A Cs⁺ ion in a uniform field $f$ acquires a dipole $d$, and its energy falls. A spin-free relativistic Hartree-Fock calculation at one finite field gives both: the dipole from the electron density, the lowering from a difference of total energies. The grey square converts area in (a) into energy; $\alpha$ is the polarisability.

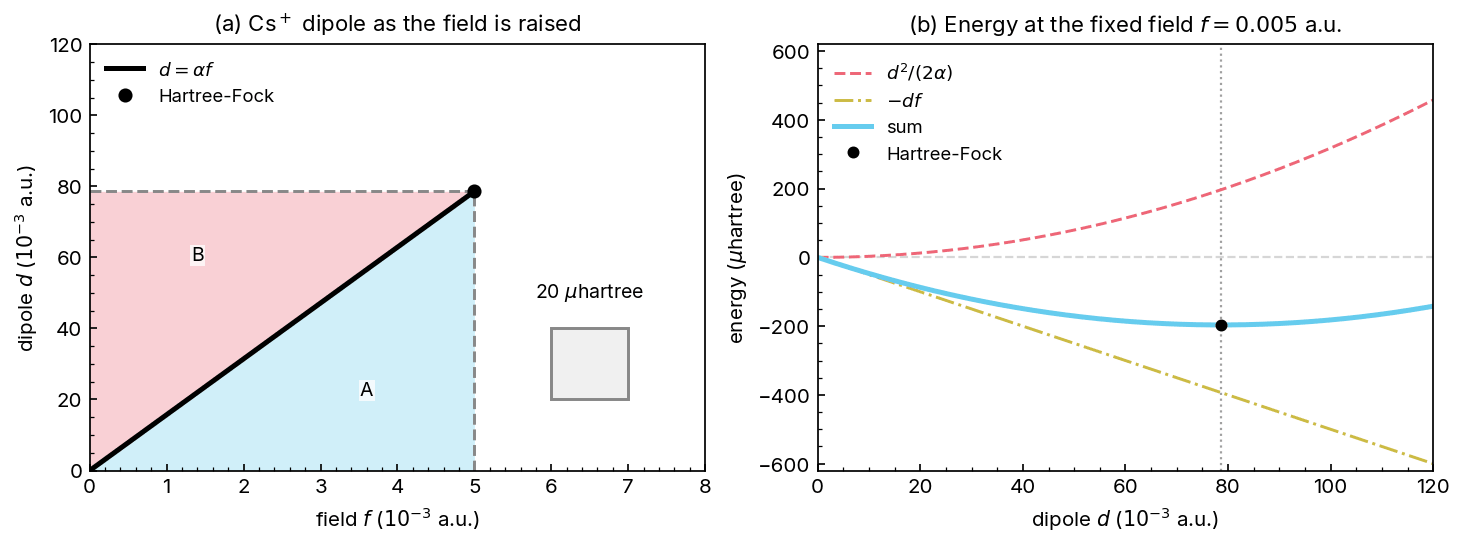

**1. What energy does triangle A represent, and where does it reappear in (b)?**

The rectangle enclosing A and B is five grey squares wide and just under four high, so A holds nearly ten squares. Multiply by the label on the square: the result matches the depth of the blue minimum.

**2. Why should an area built from dipoles equal a total-energy difference?**

The Hartree-Fock energy is stationary in the orbitals, so with a fixed basis only the explicit field dependence contributes to its derivative: $dE/df=-d$. Integrating from zero field gives $\Delta E=-\int_0^f d\,df'$, which is minus area A.

**3. Where is triangle B in (b)?**

Follow the dotted line up to the red dashed curve. Its height there is B, the cost of distorting the ion. The yellow curve on the same line lies at minus the whole rectangle, so the sum leaves $B-(A+B)=-A$. A and B are equal because the response is linear.

**4. Only the endpoint of the black line was calculated. How can the energy test its straightness?**

A bowed path to the same endpoint would enclose a different area. For a closed-shell ion the leading correction is cubic, $d=\alpha f+\beta f^3$. Then

$$\frac{d}{f}=\alpha+\beta f^2,\qquad -\frac{2\Delta E}{f^2}=\alpha+\tfrac12\beta f^2.$$

The calculation gives 15.718 and 15.717 bohr³. Their difference, $\tfrac12\beta f^2$, is at most 0.002 after allowing for rounding, so the cubic part of the dipole is below 0.03 per cent. This checks linearity; a basis-set error in $\alpha$ would enter both values and pass unnoticed.